# Thiele modulus and initial reactant profile in a bare hole

## Question

A cylindrical hole of diameter $d$ and length $L$ opens at $x=0$ into a gas of reactant density $n_0$ and ends in a floor at $x=L$. The reactant sticks to the bare side wall with probability $b$ per impact. The floor consumes nothing.

(a) Find the diffusion coefficient and the wall loss rate in the hole.
(b) Derive the quasi-steady density $n(x)$ at the start of the exposure.
(c) State when the quasi-steady description holds.
(d) Show what the Thiele modulus $h$ says about the limiting process.
(e) Evaluate the result for a water half-reaction in a hole of aspect ratio 100.

## Premises and conventions

1. Gas molecules in the hole collide with the walls and not with one another. Temperature $T$ and diameter $d$ are uniform.
2. A molecule that does not react leaves the wall with a thermal speed and a direction drawn from the cosine law, both independent of its arrival.
3. "Bare" means that no wall site has yet been consumed by the reactant. The sticking probability $b$ is then the same along the whole side wall. Reaction is irreversible.
4. $L\gg d$ and $b\ll1$. Results are taken to leading order in $d/L$ and $b$.
5. The density at the mouth is that of the outside gas, $n(0)=n_0$.
6. The floor returns every molecule that reaches it.

The density $n(x)$ is averaged over the cross-section $A=\pi d^2/4$. The mean thermal speed is $v=\sqrt{8k_BT/(\pi m)}$ for molecular mass $m$. The net flux $J$ is positive towards the floor.

## (a) Transport and loss coefficients

**Impact rate.** In a gas with isotropic velocities, the number of impacts per unit wall area and time is

$$
\Phi=n v\,\frac{1}{4\pi}\int_0^{2\pi}\!d\varphi\int_0^{\pi/2}\!\cos\theta\,\sin\theta\,d\theta=\frac{nv}{4}.
$$

A slice of length $dx$ has wall area $\pi d\,dx$ and contains $nA\,dx$ molecules. Each molecule therefore hits the wall at the mean rate

$$
\nu=\frac{(nv/4)\,\pi d}{n\,\pi d^2/4}=\frac{v}{d}.
$$

**Loss rate.** A fraction $b$ of the impacts ends in reaction, so the loss rate per molecule is

$$
k=b\nu=\frac{bv}{d}.
$$

**Axial displacement in one flight.** Let $\alpha$ be the angle between the flight direction and the hole axis. Let $\beta$ be the angle between the projection of the flight on the cross-section and the inward wall normal. The projected path is a chord of a circle of diameter $d$, of length $d\cos\beta$. The axial displacement is therefore

$$
s=d\cos\beta\cot\alpha .
$$

The cosine of the angle to the normal is $\sin\alpha\cos\beta$, and the solid angle element is $\sin\alpha\,d\alpha\,d\beta$. The cosine law thus assigns the probability

$$
dP=\frac1\pi\,\sin^2\!\alpha\,\cos\beta\,d\alpha\,d\beta,\qquad 0<\alpha<\pi,\quad -\tfrac{\pi}{2}<\beta<\tfrac{\pi}{2},
$$

whose integral is 1. The mean of $s$ vanishes, since $\alpha\to\pi-\alpha$ reverses its sign. The mean square is

$$
\langle s^2\rangle=\frac{d^2}{\pi}\int_{-\pi/2}^{\pi/2}\cos^3\!\beta\,d\beta\int_0^{\pi}\cos^2\!\alpha\,d\alpha
=\frac{d^2}{\pi}\cdot\frac43\cdot\frac{\pi}{2}=\frac{2d^2}{3}.
$$

**Diffusion coefficient.** By premise 2, successive flights are independent. Cross terms between their displacements average to zero, so after a time $t$ containing many flights the mean-square axial displacement is $\nu t\langle s^2\rangle$. Diffusion in one dimension gives $2Dt$ for the same quantity. Hence

$$
D=\frac{\nu\langle s^2\rangle}{2}=\frac12\cdot\frac vd\cdot\frac{2d^2}{3}=\frac{dv}{3}.
$$

The net flux is $J=-D\,dn/dx$. Since $b\ll1$, a molecule makes on average $1/b\gg1$ impacts before it reacts, so the value of $D$ found without reaction applies to leading order.

## (b) Density profile

**Balance.** The number of molecules in a slice changes by the difference of the flows through its two faces and by the wall reaction:

$$
A\,dx\,\frac{\partial n}{\partial t}=A\,[J(x)-J(x+dx)]-k\,nA\,dx .
$$

Dividing by $A\,dx$ and inserting $J$ gives

$$
\frac{\partial n}{\partial t}=D\,\frac{\partial^2n}{\partial x^2}-k\,n .
$$

In the quasi-steady state the left side is set to zero:

$$
\frac{d^2n}{dx^2}=\frac kD\,n=\frac{bv/d}{dv/3}\,n=\frac{3b}{d^2}\,n .
$$

The speed $v$ cancels, because transport and impact rate are both proportional to it.

**Scaled form.** With $z=x/L$, the equation becomes

$$
\frac{d^2n}{dz^2}=h^2n,\qquad h=L\sqrt{\frac kD}=\frac Ld\sqrt{3b}.
$$

This $h$ is the Thiele modulus of the hole.

**Boundary conditions.** Premise 5 gives $n=n_0$ at $z=0$. Premise 6 gives $J=0$ at the floor, hence $dn/dz=0$ at $z=1$.

**Solution.** The general solution can be written about the floor as

$$
n=C_1\cosh[h(1-z)]+C_2\sinh[h(1-z)].
$$

Its derivative at $z=1$ is $-hC_2$. Since $h>0$, the floor condition requires $C_2=0$. The mouth condition then gives $C_1=n_0/\cosh h$. Therefore

$$
\boxed{\;\frac{n(x)}{n_0}=\frac{\cosh[h(1-x/L)]}{\cosh h},\qquad h=\frac Ld\sqrt{3b}\;}
$$

Both constants are fixed, so the solution is unique. The density at the floor is $n(L)=n_0/\cosh h$.

The initial reaction rate per unit wall area is $b\,n(x)v/4$. With uniform $b$, its ratio to the rate at the mouth is also $n(x)/n_0$.

## (c) Condition for the quasi-steady state

Two times must be compared: the time in which the gas profile settles and the time in which the wall ceases to be bare.

**Gas relaxation.** Let $u(x,t)$ be the deviation of the density from the quasi-steady profile while $b$ keeps its initial value. It obeys

$$
\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial x^2}-ku,\qquad u(0,t)=0,\qquad \frac{\partial u}{\partial x}(L,t)=0 .
$$

The spatial modes are $\sin[(j+\tfrac12)\pi x/L]$ with $j=0,1,2,\dots$. Their decay rates are $D(j+\tfrac12)^2\pi^2/L^2+k$. The slowest mode has $j=0$. Since $k=Dh^2/L^2$, its decay time is

$$
\tau_g=\frac{L^2}{D\,(h^2+\pi^2/4)} .
$$

**Consumption of sites.** Let $N_s$ be the number of reactant molecules that a unit area of bare wall can take up. At the mouth, the consumed fraction initially grows at the rate $b n_0v/(4N_s)$. The corresponding time is

$$
\tau_s=\frac{4N_s}{b\,n_0v}.
$$

**Ratio.** Inserting $D=dv/3$ and $3bL^2/d^2=h^2$ gives

$$
\frac{\tau_g}{\tau_s}=\frac{3L^2}{dv\,(h^2+\pi^2/4)}\cdot\frac{b\,n_0v}{4N_s}
=\frac{h^2}{h^2+\pi^2/4}\cdot\frac{n_0d}{4N_s}.
$$

The first factor is below 1. The second is the number of gas molecules in a hole filled to density $n_0$, divided by the number of molecules its side wall can take up:

$$
\frac{n_0\,\pi d^2L/4}{N_s\,\pi dL}=\frac{n_0d}{4N_s}.
$$

Thus $n_0d/(4N_s)\ll1$ is sufficient for $\tau_g\ll\tau_s$. The boxed profile then applies at times $t$ with $\tau_g\ll t\ll\tau_s$: the gas has settled and the wall is still nearly bare.

## (d) Meaning of the Thiele modulus

**Total uptake.** Integrating the reaction rate over the side wall gives

$$
U=\pi d\,\frac{bv}{4}\int_0^Ln\,dx
=\pi dL\,\frac{b\,n_0v}{4}\,\eta,\qquad
\eta=\int_0^1\frac{\cosh[h(1-z)]}{\cosh h}\,dz=\frac{\tanh h}{h}.
$$

The factor $\eta$ is the uptake divided by its value for density $n_0$ throughout the hole. The flow through the mouth must equal this uptake, and it does:

$$
AJ(0)=\frac{ADn_0h}{L}\tanh h=A\,n_0\sqrt{kD}\,\tanh h=U,
$$

where $h=L\sqrt{k/D}$ was used.

**Sensitivity to the two processes.** Treat $k$ and $D$ as independent coefficients in $U=An_0\sqrt{kD}\tanh(L\sqrt{k/D})$. Since

$$
\frac{d\ln\tanh h}{d\ln h}=\frac{h}{\sinh h\cosh h}=\frac{2h}{\sinh 2h},
$$

and $\ln h$ contains $\tfrac12\ln k-\tfrac12\ln D$, the logarithmic sensitivities are

$$
S_k=\frac{\partial\ln U}{\partial\ln k}=\frac12+\frac{h}{\sinh2h},\qquad
S_D=\frac{\partial\ln U}{\partial\ln D}=\frac12-\frac{h}{\sinh2h}.
$$

They add up to 1.

**Case $h\ll1$: reaction-limited.** Expanding the hyperbolic functions to second order in $h$ gives

$$
\frac n{n_0}\simeq1-h^2\left(z-\frac{z^2}{2}\right),\qquad \eta\simeq1-\frac{h^2}{3}.
$$

The density is nearly uniform. Furthermore, $S_k\to1$ and $S_D\to0$: the uptake follows the reaction coefficient and does not respond to the diffusion coefficient.

**Case $h\gg1$: diffusion-limited.** The profile can be rewritten as

$$
\frac n{n_0}=e^{-hz}\,\frac{1+e^{-2h(1-z)}}{1+e^{-2h}} .
$$

Away from the floor it tends to $e^{-hz}=e^{-x/\ell}$, with the penetration length

$$
\ell=\frac Lh=\frac{d}{\sqrt{3b}} .
$$

At the floor it tends to $2e^{-h}$. Reactant is consumed near the mouth faster than diffusion can supply the deeper wall, and $\eta\to1/h$. In this limit $S_k$ and $S_D$ both tend to $\tfrac12$. "Diffusion-limited" therefore means that slow supply starves the deep wall. It does not mean that the total uptake is independent of $b$: at fixed $v$ and $d$, $U$ grows as $\sqrt b$.

The passage from the reaction-limited to the diffusion-limited case appears in the boxed profile, plotted here against $x/L$ for four sticking probabilities $b$ at fixed $L/d=$ 100. At the smallest $h$ the density is nearly uniform, while at the largest it falls steeply behind the mouth and almost vanishes at the floor.

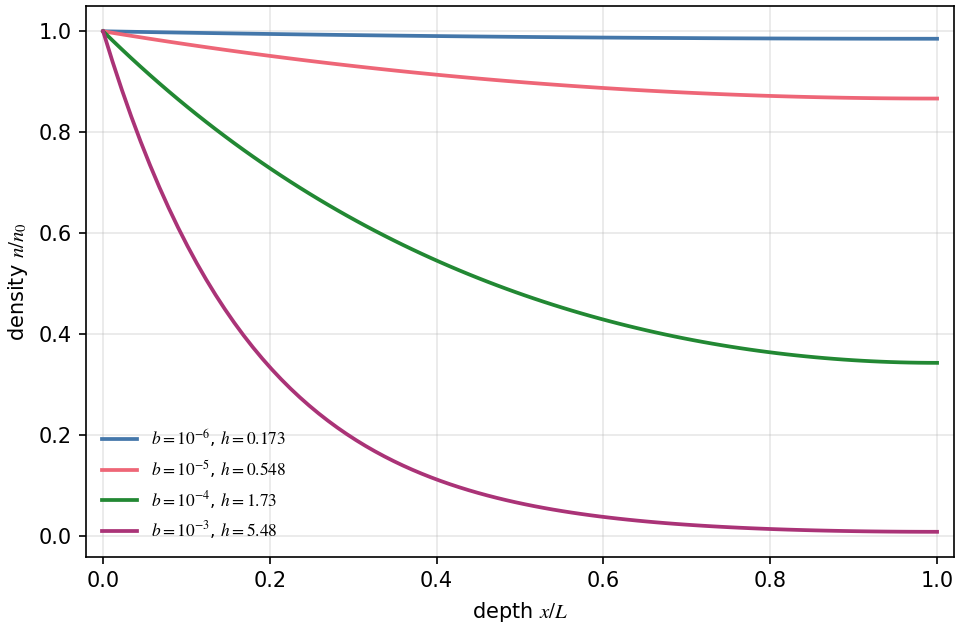

## (e) Water half-reaction at aspect ratio 100

**Data.** Consider a model hole with $L/d=$ 100 and $d=$ 50 nm, exposed to water vapour at 500 K and 10 Pa. The initial sticking probability is assumed to be $b=$ 0.0001. The wall is assumed to take up $N_s=$ 5 molecules per nm². The molecular mass is 18.015 amu. All results below belong to this model.

**Thiele modulus.**

$h=(L/d)\sqrt{3b}=$ 1.73

This lies between 1 and 2, so the hole is in neither limit. The penetration length is $\ell/d=1/\sqrt{3b}=$ 57.7 diameters. The same number is the aspect ratio at which $h=1$.

**Profile.** Inserting $h$ into the boxed result gives the density, and equally the initial local reaction rate, relative to the mouth:

| $x/L$ | $n/n_0$ |
|---|---|
| 0 | 1 |
| 1/4 | 0.676 |
| 1/2 | 0.480 |
| 3/4 | 0.376 |
| 1 | 0.343 |

**Uptake.** The ratio to the uptake at uniform density $n_0$ is $\eta=\tanh h/h=$ 0.542. The sensitivities are $S_k=$ 0.609 and $S_D=$ 0.391. The reaction coefficient has the greater influence on the initial uptake, but diffusion also matters.

**Check of the quasi-steady state.** The ideal-gas law gives $n_0=p/(k_BT)=$ 1.45 × 10¹⁵ cm⁻³, and the mean speed is $v=$ 767 m/s. With $L=$ 5 µm and $D=dv/3=$ 0.128 cm²/s, the two times are

- $\tau_g=$ 0.358 µs for the gas profile to settle,
- $\tau_s=$ 180 ms for the wall at the mouth to be consumed at its initial rate.

Their ratio is 1.99 × 10⁻⁶, so $\tau_g\ll\tau_s$ and the quasi-steady profile applies to this model.

**Check of collision-free flight.** For an assumed hard-sphere diameter $\sigma=$ 0.4 nm, the mean free path in the gas is $k_BT/(\sqrt2\,\pi\sigma^2p)=$ 971 µm. It exceeds the hole length by more than a factor of 100, in accordance with premise 1.

**Answer.** For $b=$ 0.0001 and $L/d=$ 100, the modulus is $h=$ 1.73, and the initial water density at the floor is 34.3 % of that at the mouth.